\section{Separability on the sphere: a Laplace test does not settle a Helmholtz problem}

\subsection{Model and conventions}

A rigid asymmetric rotor of the H$_2$O kind has three unequal rotational constants $A>B>C$. Energies and rotational constants are wavenumbers, $E/(hc)$, and angular momenta are in units of $\hbar$. The model uses the assumed values $A=30$, $B=15$ and $C=10$ cm$^{-1}$. They obey $1/C=1/A+1/B$, the relation for a rigid planar mass distribution. All energies below belong to this model.

Let $\mathbf n=(n_x,n_y,n_z)$ be the space-fixed $Z$ direction resolved along the body axes. States with zero angular momentum projection on $Z$ are functions $\psi(\mathbf n)$ on the unit sphere, with
\begin{equation}
H=A L_x^2+B L_y^2+C L_z^2 .
\end{equation}
Here $L_z=-i(n_x\partial_{n_y}-n_y\partial_{n_x})$, and the others follow cyclically. Since $H$ commutes with the space-fixed angular momentum, every level has a state of this kind. Since $H$ also commutes with $L^2$, the stationary states can be chosen to obey
\begin{equation}
L^2\psi=J(J+1)\psi .
\label{eq:sphere}
\end{equation}
This is the Helmholtz equation on the sphere, with $k^2=J(J+1)$.

Define $p=(A-B)/(A-C)$ and $q=(B-C)/(A-C)$, so that $p+q=1$. Spheroconal angles $0\le\alpha<2\pi$, $0\le\beta\le\pi$ are defined by
\begin{equation}
\begin{aligned}
n_x&=\cos\alpha\,\sqrt{Q},\qquad n_y=\sin\alpha\sin\beta,\qquad n_z=\cos\beta\,\sqrt{P},\\
P&=1-p\cos^2\alpha,\qquad Q=1-q\cos^2\beta .
\end{aligned}
\label{eq:coords}
\end{equation}
With $D=p\sin^2\alpha+q\sin^2\beta$, $du=d\alpha/\sqrt P$ and $dv=d\beta/\sqrt Q$, differentiation gives
\begin{equation}
d\mathbf n^2=D\,(du^2+dv^2),\qquad
L^2=-\frac1D\left(\partial_u^2+\partial_v^2\right).
\label{eq:metric}
\end{equation}

A Laplace equation is called $R$-separable if it has solutions $R\prod_nX_n(u_n)$ with one fixed function $R$ for all separation constants. The case $R=1$ is included and is called simple separation.

\subsection{WRONG attempt: a squeezed stationary state}

\textbf{This subsection reaches a wrong answer.} The aim is a coordinate mesh that is dense around $n_z=1$. Take a squeeze parameter $0<w<1$ and map the sphere to itself by
\begin{equation}
n_z'=\frac{n_z-w}{1-wn_z},\qquad
n_{x,y}'=\frac{\sqrt{1-w^2}\;n_{x,y}}{1-wn_z}.
\label{eq:squeeze}
\end{equation}
Define $\alpha',\beta'$ by inserting $\mathbf n'$ in \eqref{eq:coords}. The map is conformal:
\begin{equation}
d\mathbf n'^2=\Gamma\,d\mathbf n^2,\qquad
\Gamma=\frac{1-w^2}{(1-wn_z)^2}.
\label{eq:gamma}
\end{equation}
For the assumed $w=0.5$, the area density of the mesh is raised at $n_z=1$ by the factor $\Gamma=3$.

In these coordinates the Laplace equation on the sphere reads $(\partial_{u'}^2+\partial_{v'}^2)\psi=0$. It is $R$-separable with $R=1$. The attempt continues: ``Therefore the Helmholtz equation separates as well, with the spheroconal separated equations in primed variables'':
\begin{equation}
\left(\partial_{u'}^2+\partial_{v'}^2\right)\psi+J(J+1)\,D'\psi=0
\qquad\textbf{(wrong)} .
\label{eq:wrong}
\end{equation}
For $J=1$ one product solution of \eqref{eq:wrong} is
\begin{equation}
\psi=\cos\beta'\sqrt{P(\alpha')}=n_z'=\frac{n_z-w}{1-wn_z}.
\label{eq:psi}
\end{equation}
It would belong to the space $J=1$, and it obeys $L_z\psi=0$. Within that space such a function obeys $L_x^2\psi=L_y^2\psi=\psi$. The attempt concludes that $\psi$ is stationary with
\begin{equation}
E=A+B=45\ \text{cm}^{-1}\qquad\textbf{(wrong)} .
\end{equation}

\subsection{The symptom}

The constant function is an eigenfunction of $H$ with energy zero. Since $H$ is Hermitian, an eigenfunction with energy $A+B>0$ must be orthogonal to it. Write $t=n_z$ and add the values of \eqref{eq:psi} at $t$ and $-t$:
\begin{equation}
\psi(t)+\psi(-t)=-\frac{2w(1-t^2)}{1-w^2t^2}<0
\qquad(|t|<1).
\end{equation}
The integral of $\psi$ over the sphere is therefore negative for every $0<w<1$. The claimed state overlaps the ground state, so it cannot be stationary with energy $A+B$.

\subsection{The faulty line}

The faulty line is \eqref{eq:wrong}. By \eqref{eq:gamma} the metric of the physical sphere in primed coordinates is $d\mathbf n^2=(D'/\Gamma)(du'^2+dv'^2)$. Inverting \eqref{eq:squeeze} expresses $1/\Gamma$ through $n_z'$, and \eqref{eq:sphere} becomes
\begin{equation}
\left(\partial_{u'}^2+\partial_{v'}^2\right)\psi+J(J+1)\,G\,\psi=0,\qquad
G=\frac{D'}{\Gamma}=\frac{(1-w^2)\,D'}{(1+wn_z')^2}.
\label{eq:right}
\end{equation}
At $k^2=0$ the factor $G$ drops out, so the Laplace equation carries no information about it. At $k^2\neq0$ it stays, and separation depends on its form.

\subsection{Mended derivation}

\paragraph{The conditions.}
Take orthogonal coordinates $u_1,u_2,u_3$ with scale factors $h_n$, and write $h=h_1h_2h_3$. The equation is $\nabla^2\psi+(k^2-V)\psi=0$, where $V$ is the potential energy times $2m/\hbar^2$ for a particle of mass $m$. Simple separation means the following: for all values of $\alpha_1=k^2,\alpha_2,\alpha_3$, every product of solutions of
\begin{equation}
\frac1{f_n}\left(f_nX_n'\right)'+\Big(\sum_m\Phi_{nm}(u_n)\,\alpha_m-v_n(u_n)\Big)X_n=0
\label{eq:ode}
\end{equation}
solves the equation, with $f_n=f_n(u_n)$ and $S=\det\Phi\neq0$. Insert the product, divide by it, and eliminate $X_n''$ with \eqref{eq:ode}:
\begin{equation}
\sum_n\frac1{h_n^2}\left\{\left[\partial_n\ln\frac{h}{h_n^2}-\frac{f_n'}{f_n}\right]\frac{X_n'}{X_n}-\sum_m\Phi_{nm}\alpha_m+v_n\right\}+\alpha_1-V=0 .
\label{eq:master}
\end{equation}
At a given point the three $X_n'/X_n$ and the three $\alpha_m$ can be chosen independently. Each coefficient must vanish.

The terms in $\alpha_m$ give $\sum_n\Phi_{nm}/h_n^2=\delta_{m1}$. With $M_{n1}$ the cofactor of $\Phi_{n1}$, Cramer's rule turns this into the Staeckel condition. The terms free of $\alpha_m$ and $X_n'$ fix the potential:
\begin{equation}
\frac1{h_n^2}=\frac{M_{n1}}{S},\qquad V=\sum_n\frac{v_n(u_n)}{h_n^2}.
\label{eq:staeckel}
\end{equation}
Since $M_{n1}$ does not contain $u_n$ and $h/h_n^2=(h/S)M_{n1}$, the square bracket gives $\partial_n\ln(h/S)=f_n'/f_n$ for each $n$. Integration, with the constant absorbed in one factor, yields the Robertson condition
\begin{equation}
\frac{h_1h_2h_3}{S}=f_1(u_1)f_2(u_2)f_3(u_3).
\label{eq:robertson}
\end{equation}
Conversely, \eqref{eq:staeckel} and \eqref{eq:robertson} make every term of \eqref{eq:master} cancel. The conditions are necessary and sufficient. The same steps hold for two coordinates on a surface, with a $2\times2$ matrix.

\paragraph{Spheroconal coordinates pass.}
For $\mathbf r=r\mathbf n$ and $(u_1,u_2,u_3)=(r,\alpha,\beta)$ take
\begin{equation}
\Phi=\begin{pmatrix}
1&-1/r^2&0\\
0&p\sin^2\alpha/P&1/P\\
0&q\sin^2\beta/Q&-1/Q
\end{pmatrix},\qquad S=-\frac{D}{PQ}.
\end{equation}
The cofactors give $1/h_r^2=1$, $1/h_\alpha^2=P/(r^2D)$ and $1/h_\beta^2=Q/(r^2D)$, in agreement with \eqref{eq:metric}. Moreover $h/S=-r^2\sqrt P\sqrt Q$, a product of functions of one variable each.

\paragraph{The rotor levels.}
On the sphere the lower right block remains. With $\alpha_2=J(J+1)$ and $\alpha_3=\lambda$ the separated equations are
\begin{equation}
\begin{aligned}
X_{uu}+\left[J(J+1)\,p\sin^2\alpha+\lambda\right]X&=0,\\
Y_{vv}+\left[J(J+1)\,q\sin^2\beta-\lambda\right]Y&=0 .
\end{aligned}
\label{eq:lame}
\end{equation}
Eliminating $J(J+1)$ shows that $\lambda$ is the eigenvalue of
\begin{equation}
\Lambda=\frac1D\left(p\sin^2\alpha\,\partial_v^2-q\sin^2\beta\,\partial_u^2\right)=qL_z^2-pL_x^2 .
\label{eq:lambda}
\end{equation}
For the last equality, both sides are second-order operators that annihilate constants. Direct insertion shows that they agree on all $n_i$ and $n_in_j$. These functions realise every set of first and second derivatives at a point of the sphere, so the operators are equal. From the definitions of $p$ and $q$,
\begin{equation}
H=BL^2-(A-C)\Lambda,\qquad E=BJ(J+1)-(A-C)\lambda .
\end{equation}
The product $\sqrt P\cos\beta=n_z$ solves \eqref{eq:lame} with $J=1$ and $\lambda=-p$. Its energy is $2B+(A-B)=A+B$. The value $45$ cm$^{-1}$ is thus a level of the rotor, and its state here is $n_z$, not the squeezed function $n_z'$.

\paragraph{The squeezed coordinates fail.}
In \eqref{eq:right} the scale factors obey $1/h_{\alpha'}^2=P'/G$ and $1/h_{\beta'}^2=Q'/G$. The relation $\sum_n\Phi_{n1}/h_n^2=1$ then requires
\begin{equation}
G=P'\,\Phi_{11}(\alpha')+Q'\,\Phi_{21}(\beta'),
\end{equation}
a function of $\alpha'$ plus a function of $\beta'$. The difference $G(\alpha',0)-G(\alpha',\pi)$ would not depend on $\alpha'$. It is zero at $\alpha'=0$, where $D'$ vanishes at both ends. At $\alpha'=\pi/2$ it is
\begin{equation}
G(\pi/2,0)-G(\pi/2,\pi)=-\frac{4wp}{1-w^2}\neq0 .
\end{equation}
The Helmholtz equation does not separate simply in these coordinates for any $0<w<1$, although the Laplace equation does.

\subsection{Size of the error for the model rotor}

Applied to \eqref{eq:psi}, the operator $L^2$ gives $L^2\psi=2\Gamma\psi$ instead of $2\psi$. Because $\psi$ depends on $n_z$ alone, $L_z\psi=0$ and $\langle L_x^2\rangle=\langle L_y^2\rangle=\langle L^2\rangle/2$. The mean energy is
\begin{equation}
\langle H\rangle=\frac{A+B}2\,\langle L^2\rangle,\qquad
\langle L^2\rangle=\frac{\int_{-1}^{1}(1-t^2)\,\psi'(t)^2\,dt}{\int_{-1}^{1}\psi(t)^2\,dt}.
\end{equation}
Changing the variable to $t'=n_z'$ turns the numerator into $\int_{-1}^1(1-t'^2)\,dt'=4/3$. The denominator becomes an elementary integral, and
\begin{equation}
\langle L^2\rangle=\frac{2w^2}{3\left[2-w^2-\dfrac{1-w^2}{w}\ln\dfrac{1+w}{1-w}\right]} .
\end{equation}
For the energy spread, let $\varphi$ be the azimuth about the body $z$ axis, measured from $x$. Then
\begin{equation}
H\psi=(A+B)\,\Gamma\psi+\frac{A-B}2\,(1-t^2)\cos2\varphi\;\psi''(t),
\end{equation}
and averaging the square over $\varphi$ gives
\begin{equation}
\langle H^2\rangle=\frac{\displaystyle\int_{-1}^{1}\left[(A+B)^2\Gamma^2\psi^2+\frac{(A-B)^2}{8}(1-t^2)^2\psi''^2\right]dt}{\displaystyle\int_{-1}^{1}\psi^2\,dt}.
\end{equation}
The spread is $\sqrt{\langle H^2\rangle-\langle H\rangle^2}$. The weight of the ground state in $\psi$ is $\left(\int\psi\,dt\right)^2/\left(2\int\psi^2\,dt\right)$.

\begin{center}
\begin{tabular}{lcc}
Quantity for $w=0.5$ & wrong attempt & mended \\
\hline
$\langle L^2\rangle$ & 2 & 1.63 \\
mean energy (cm$^{-1}$) & 45 & 36.7 \\
energy spread (cm$^{-1}$) & 0 & 35.1 \\
weight of the $J=0$ state & 0 & 0.304
\end{tabular}
\end{center}

The attempt overstates the mean energy by 8.26 cm$^{-1}$, which is 22.5 percent of the mended mean. The nonzero spread confirms that no single energy can be assigned to the squeezed state.

How does the failure of the claimed energy depend on the squeeze parameter? The plot shows the mean energy and the energy spread of $\psi$ against $w$, with $A=30$, $B=15$ and $C=10$ cm$^{-1}$ held fixed, and the claimed value $A+B$ as a horizontal line. As $w$ grows, the mean falls away from this line while the spread rises from near zero, and slightly above $w=0.5$ the spread overtakes the mean.

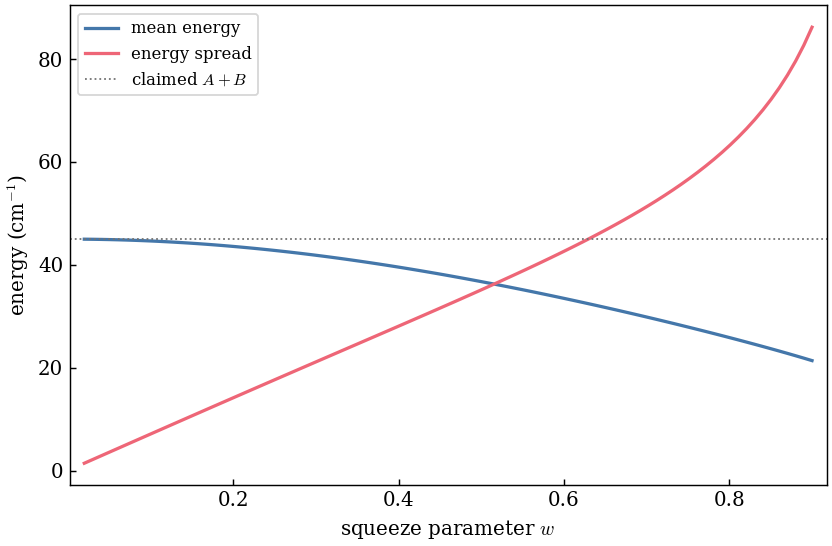

\subsection{The same fault in space, with $R\neq1$}

Let $\mathbf y$ have spheroconal coordinates $(r,\alpha,\beta)$, and let $\mathbf c$ be a fixed vector of length $c>0$ along the body $y$ axis. With lengths in units of the inversion radius, set
\begin{equation}
\mathbf x=\frac{\mathbf y-\mathbf c}{|\mathbf y-\mathbf c|^2},\qquad
\phi(\mathbf x)=R\,F(\mathbf y),\qquad R=|\mathbf y-\mathbf c| .
\end{equation}
Since $d\mathbf x^2=R^{-4}d\mathbf y^2$ and $1/R$ is harmonic for $\mathbf y\neq\mathbf c$,
\begin{equation}
\nabla_x^2\phi+k^2\phi=R^5\left[\nabla_y^2F+\frac{k^2}{R^4}F\right].
\end{equation}
At $k=0$ the bracket separates in $(r,\alpha,\beta)$, so the Laplace equation for $\phi$ is $R$-separable. For separation with this $R$ at all $k$, the coefficient of $k^2$ would have to satisfy
\begin{equation}
\frac1{R^4}=\sum_n\frac{\Phi_{n1}(u_n)}{h_n^2}=\Phi_{11}(r)+\frac{P\,\Phi_{21}(\alpha)+Q\,\Phi_{31}(\beta)}{r^2D}.
\end{equation}
Then $r^2$ times the difference of $R^{-4}$ between two fixed directions would not depend on $r$. For the directions along and against $\mathbf c$, where $D=1$, this quantity is
\begin{equation}
r^2\left[\frac1{(r-c)^4}-\frac1{(r+c)^4}\right]=\frac{8c\,r^3(r^2+c^2)}{(r^2-c^2)^4}.
\end{equation}
It tends to zero as $r\to0$ and is positive for $0<r<c$. The factor $R$ that separates the Laplace equation therefore does not separate the Helmholtz equation.